# The exact correlator for two electrons in a harmonic well

## Problem

I take a Hooke atom in the form of a model spherical semiconductor dot: two nonrelativistic electrons in a three-dimensional isotropic harmonic well of angular frequency $\omega$, with one isotropic parabolic band, a uniform permittivity and no magnetic field. The effective mass $m^*$ = 0.2 $m_e$ and the relative permittivity $\varepsilon_r$ = 12 are assumed parameters, so all numbers below belong to the model. With $q$ the elementary charge, my units of length and energy are

$$a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*q^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}}=\frac{q^2}{4\pi\varepsilon_0\varepsilon_r a^*}.$$

The well is tuned to $w=\hbar\omega/E^*=1/2$. In these units the Hamiltonian is

$$H=H_0+\frac1r,\qquad H_0=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2+\tfrac12w^2r_i^2\right),$$

where $\mathbf r=\mathbf r_1-\mathbf r_2$ and $r=|\mathbf r|$. The physical separation is $s=ra^*$. The Gaussian product

$$\Phi=\exp\left[-\tfrac12w\,(r_1^2+r_2^2)\right]$$

satisfies $H_0\Phi=3w\Phi$, and I pair it with the spin singlet. For a real correlator $u(r)$, twice differentiable and with $u(0)=0$, the transcorrelated Hamiltonian is $H_{\rm TC}=e^{-u}He^{u}$.

1. Find the condition on $u$ that makes $\Phi$ a right eigenfunction of $H_{\rm TC}$.
2. Solve it at $w=1/2$ and give the ground-state energy in meV.
3. Evaluate the interaction terms of $H_{\rm TC}\Phi/\Phi$ at $s$ = 1, 5 and 20 nm.
4. Find the left eigenfunction and the mean separation in nm.
5. Compare the energy with that of an expansion in 1, 2, 4 and 8 oscillator functions of the relative motion, without a correlator.

## Solution

The data give $a^*$ = 3.18 nm and $E^*$ = 37.79 meV. The level spacing of the well is therefore $\hbar\omega$ = 18.90 meV.

### 1. The condition on the correlator

With $\hat{\mathbf r}=\mathbf r/r$, the derivatives of the correlator are

$$\nabla_1u=-\nabla_2u=u'\,\hat{\mathbf r},\qquad \nabla_1^2u=\nabla_2^2u=u''+\frac{2u'}{r}.$$

The potentials commute with $e^u$, and each Laplacian transforms as

$$e^{-u}\nabla_i^2e^{u}=\nabla_i^2+2\nabla_iu\cdot\nabla_i+\nabla_i^2u+|\nabla_iu|^2.$$

I multiply by $-\tfrac12$ and add the two electrons:

$$H_{\rm TC}=H_0+W(r)-u'\,\hat{\mathbf r}\cdot(\nabla_1-\nabla_2),\qquad W=\frac1r-u''-\frac{2u'}{r}-u'^2. \tag{1}$$

Since $(\nabla_1-\nabla_2)\Phi=-w\,\mathbf r\,\Phi$, the first-derivative term, which I call the drift term, multiplies $\Phi$ by $D(r)=wru'$. Thus $H_{\rm TC}\Phi=(3w+W+D)\Phi$. The Gaussian product has no zeros, so $H_{\rm TC}\Phi=E\Phi$ is equivalent to

$$\frac1r-u''-\frac{2u'}{r}-u'^2+wru'=E-3w\quad\text{for all } r>0. \tag{2}$$

This condition holds for any $w>0$.

### 2. The correlator and the energy

I set $f=e^u$ and $\lambda=E-3w$. Because $u'=f'/f$ and $u''+u'^2=f''/f$, equation (2) becomes linear:

$$-f''-\frac2rf'+wrf'+\frac fr=\lambda f. \tag{3}$$

I insert $f=\sum_{k\ge0}c_kr^k$ with $c_0=1$. The terms in $r^{-1}$ give $c_1=1/2$, which is Kato's cusp condition $u'(0)=1/2$. The terms in $r^k$ with $k\ge0$ give

$$(k+2)(k+3)\,c_{k+2}=c_{k+1}+(wk-\lambda)\,c_k.$$

The first two of these relations are

$$6c_2=\tfrac12-\lambda,\qquad 12c_3=c_2+\tfrac12(w-\lambda).$$

For $f$ to be linear I need $c_2=0$, which fixes $\lambda=1/2$, and $c_3=0$, which then fixes $w=1/2$. With two successive coefficients zero, the recursion makes all later ones zero. The given well meets the requirement on $w$, so

$$\boxed{u(r)=\ln\left(1+\frac r2\right),\qquad E=3w+\lambda=2.}$$

The function $\Psi=e^u\Phi=(1+r/2)\Phi$ is square integrable and satisfies $H\Psi=2\Psi$. By the Perron–Frobenius theorem for Schrödinger operators, the spatial ground state in this confining potential is nondegenerate and positive. A positive $\Psi$ cannot be orthogonal to it, so $\Psi$ is the ground state. It is symmetric under exchange, as the singlet requires.

Restoring the units, I have $u=\ln[1+s/(2a^*)]$ with $2a^*$ = 6.35 nm, and

$E=2E^*$ = **75.59 meV**.

Of this, $3\hbar\omega$ = 56.69 meV is the energy of the pair without repulsion, and $\lambda E^*$ = 18.90 meV is the shift that the repulsion causes.

### 3. The interaction terms

For this correlator $u'=1/(2+r)$ and $u''=-u'^2$, so

$$W=\frac1r-\frac{2}{r(2+r)}=\frac1{2+r},\qquad D=\frac{r}{2(2+r)}.$$

Equation (1) reduces to

$$H_{\rm TC}=H_0+\frac{1}{2+r}\left[1-\hat{\mathbf r}\cdot(\nabla_1-\nabla_2)\right],$$

whose coefficients stay finite at $r=0$. Multiplying each term by $E^*$ gives the energies in the table.

| $s$ (nm) | $r=s/a^*$ | Coulomb $E^*/r$ (meV) | $E^*W$ (meV) | $E^*D$ (meV) | $E^*(W+D)$ (meV) |
|---|---|---|---|---|---|
| 1 | 0.315 | 120.00 | 16.33 | 2.57 | 18.90 |
| 5 | 1.57 | 24.00 | 10.57 | 8.32 | 18.90 |
| 20 | 6.30 | 6.00 | 4.55 | 14.34 | 18.90 |

From contact to infinite separation, $W$ falls from $1/2$ to 0 while $D$ rises from 0 to $1/2$. Their sum equals $\lambda$ at every separation, as equation (2) demands.

The plot below shows $E^*W$, $E^*D$, their sum and the bare Coulomb repulsion against the separation $s$ at $w=1/2$, on logarithmic axes. The Coulomb term diverges at contact, whereas $E^*W$ stays finite there and approaches the Coulomb term only at large separation. The curves of $E^*W$ and $E^*D$ cross at $s=2a^*$ = 6.35 nm, and their sum is the horizontal line at $\lambda E^*$ = 18.90 meV.

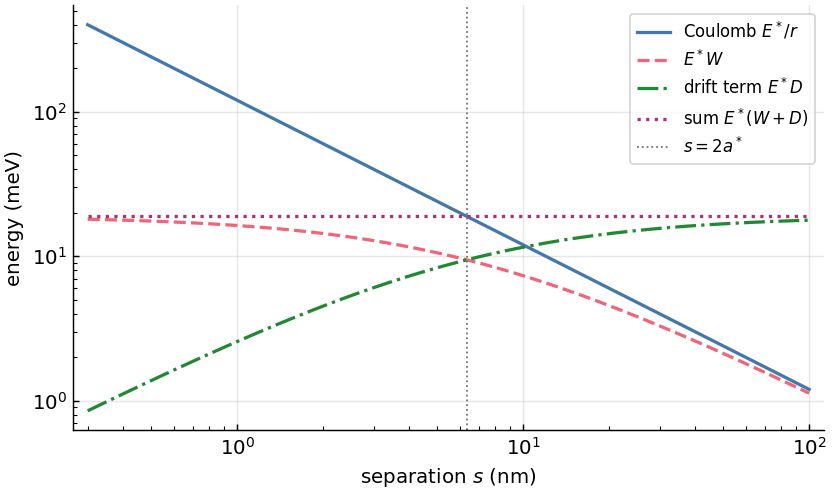

### 4. The left eigenfunction and the mean separation

The adjoint operator is $H_{\rm TC}^\dagger=e^uHe^{-u}$. Applied to $\chi=e^{2u}\Phi$ it gives $e^uH\Psi=E\chi$, so the left eigenfunction is

$$\chi=\left(1+\frac r2\right)^2\Phi.$$

Because $\chi\Phi=\Psi^2$, the mean of a multiplicative operator $A$ in the state $\Psi$ is $\langle\chi|A|\Phi\rangle/\langle\chi|\Phi\rangle$.

With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, the Gaussian product factorises as $\Phi=e^{-wR^2}e^{-wr^2/4}$. The integral over $\mathbf R$ cancels in the mean of any function of $r$. At $w=1/2$ this leaves the radial weight $\rho=r^2e^{-r^2/4}$. The substitution $t=r^2/4$ gives the moments

$$I_n=\int_0^\infty r^ne^{-r^2/4}\,dr=2^n\,\Gamma\!\left(\frac{n+1}{2}\right),$$

so that $I_1=2$, $I_2=2\sqrt\pi$, $I_3=8$, $I_4=12\sqrt\pi$ and $I_5=64$. Expanding $(1+r/2)^2=1+r+r^2/4$, I find

$$\langle s\rangle=a^*\,\frac{I_3+I_4+I_5/4}{I_2+I_3+I_4/4}=a^*\,\frac{24+12\sqrt\pi}{8+5\sqrt\pi}.$$

The mean separation is **8.52 nm**. Using $\Phi$ on both sides instead gives $a^*I_3/I_2=4a^*/\sqrt\pi$ = 7.17 nm, which is 15.9 percent too small. The right eigenfunction thus yields the exact energy, but its square is not the pair density of the ground state.

### 5. The expansion without a correlator

I now use trial functions $g(r)\Phi$, with $g$ a combination of $1,r^2,\dots,r^{2N-2}$. These span the $N$ lowest s-type oscillator functions of the relative motion, with the centre of mass in its ground state.

The left side of equation (3), written for $g$, equals $(H-3w)(g\Phi)/\Phi$. Since $\rho'/\rho=2/r-wr$, it also equals $-(\rho g')'/\rho+g/r$. An integration by parts, whose boundary terms vanish, gives the Rayleigh quotient

$$\langle H\rangle-3w=\frac{\int_0^\infty\rho\,(g'^2+g^2/r)\,dr}{\int_0^\infty\rho\,g^2\,dr}.$$

For $g=\sum_{j=0}^{N-1}b_jr^{2j}$, stationarity requires $K\mathbf b=\lambda_N S\mathbf b$ with

$$K_{ij}=4ij\,I_{2i+2j}+I_{2i+2j+1},\qquad S_{ij}=I_{2i+2j+2}.$$

The lowest root gives the energy $E_N=(3/2+\lambda_N)E^*$. For $N=1$ it is $\lambda_1=I_1/I_2=1/\sqrt\pi$, and for the larger bases I diagonalise numerically.

| $N$ | $E_N$ (meV) | $E_N-E$ (meV) |
|---|---|---|
| 1 | 78.013 | 2.426 |
| 2 | 75.927 | 0.340 |
| 4 | 75.675 | 0.088 |
| 8 | 75.614 | 0.027 |

Every such trial function has $g'(0)=0$, whereas the nondegenerate ground state has $f'(0)/f(0)=1/2$. By the variational principle, $E_N$ therefore lies strictly above $E$ for every finite $N$. With $u=\ln(1+r/2)$, the single function $\Phi$ gives $E^*\langle\Phi|H_{\rm TC}|\Phi\rangle/\langle\Phi|\Phi\rangle=2E^*$ = 75.587 meV, the ground-state energy of the model.